## Void sizes from pit widths

**Setting.** A model fast-pulled silicon crystal contains randomly placed regular octahedral voids with {111} faces. Per unit volume, $n(a)\,da$ voids have edge length between $a$ and $a+da$. A (100) wafer surface cuts them, and $f(w)\,dw$ is the number of square openings per unit area with edge between $w$ and $w+dw$. Cleaning is assumed to lengthen every opening edge by the same $\delta$ and to preserve the number of pits. All widths are resolved. After cleaning, the recorded density is

$$g(W)=G\,e^{-W/L}\quad(W\ge\delta),\qquad g(W)=0\quad(W<\delta),$$

with $G=$ 0.2 cm⁻² nm⁻¹, $L=$ 80 nm and $\delta=$ 40 nm.

### Wrong attempt

**Student:** The section law is $n(a)=-f'(a)/\sqrt2$. I set $f=g$ and continue the exponential down to zero width:

$$n_{\rm wrong}(a)=\frac{G}{\sqrt2\,L}e^{-a/L},\qquad N_{\rm wrong}=\int_0^\infty n_{\rm wrong}\,da=\frac{G}{\sqrt2}.$$

That gives 1.41 × 10⁶ voids per cm³.

### The symptom

**Lecturer:** How many pits per unit area does your continued exponential predict?

**Student:** $GL$, or 16 cm⁻².

**Lecturer:** The record contains $\int_\delta^\infty g\,dW=GLe^{-\delta/L}$, or 9.70 cm⁻².

**Student:** Perhaps the crystal simply has no small voids.

**Lecturer:** That cannot empty the narrow widths. A large void cut near a corner also leaves a small opening. Your record jumps from zero up to 0.121 cm⁻² nm⁻¹ at $\delta$, whereas a section density cannot rise with width.

### The faulty line

**Student:** So the law is wrong?

**Lecturer:** The line $f=g$ is wrong. The law describes openings as cut; $g$ describes enlarged ones.

### Mended derivation

**Student:** Then show me why the law holds before cleaning.

**Lecturer:** Put the void's centre at distance $|z|$ from the surface. The octahedron is $|x|+|y|+|z|\le a/\sqrt2$, so its section is a square of edge

$$w=a-\sqrt2\,|z|.$$

An interval $dw$ corresponds to two slabs of centre positions, each of thickness $dw/\sqrt2$. Summing over all voids large enough to give $w$,

$$f(w)=\sqrt2\int_w^\infty n(a)\,da,\qquad n(a)=-\frac{f'(a)}{\sqrt2}.$$

A single void size therefore gives a uniform density of widths from zero to that size.

**Student:** And the cleaning?

**Lecturer:** It maps $w$ to $W=w+\delta$, so $f(w)=g(w+\delta)$. Hence

$$n(a)=-\frac{g'(a+\delta)}{\sqrt2}=\frac{G}{\sqrt2\,L}e^{-(a+\delta)/L},\qquad N=\frac{G}{\sqrt2}e^{-\delta/L}.$$

The void density is 8.58 × 10⁵ cm⁻³. The predicted pit count, $\sqrt2\,NL=GLe^{-\delta/L}$, now equals the recorded one.

Your exponential continued to zero width, $Ge^{-w/L}$, is compared here with the density of openings as cut, $f(w)=g(w+\delta)$, for $G=$ 0.2 cm⁻² nm⁻¹, $L=$ 80 nm and $\delta=$ 40 nm. From $\delta$ onwards the upper curve is the record $g(W)$. Moved left by $\delta$, that part becomes the lower curve, which starts at zero width with the height the record has at $\delta$.

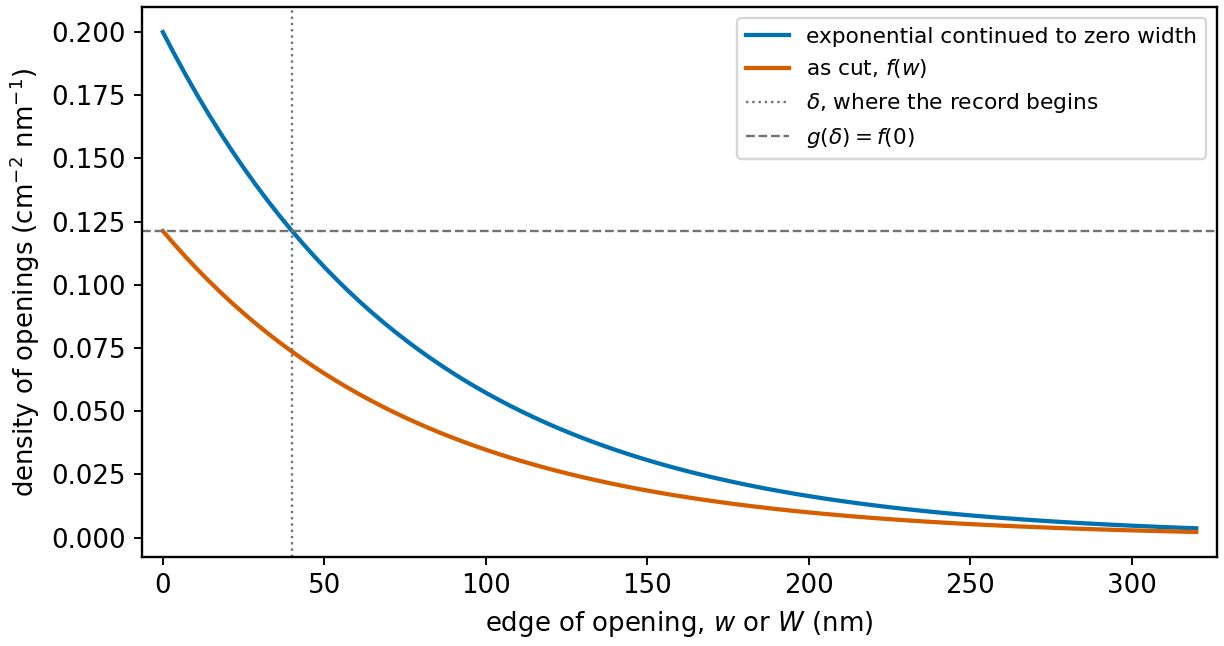

### Size of the error

**Student:** My decay length was right all along, so what did I lose?

**Lecturer:** The amplitude. Shifting an exponential preserves its decay length and rescales its height:

$$\frac{N_{\rm wrong}}{N}=e^{\delta/L}.$$

Here the ratio is 1.65: your void density is too high by 64.9 %. The mean void edge, $L=$ 80 nm, is the same in both answers.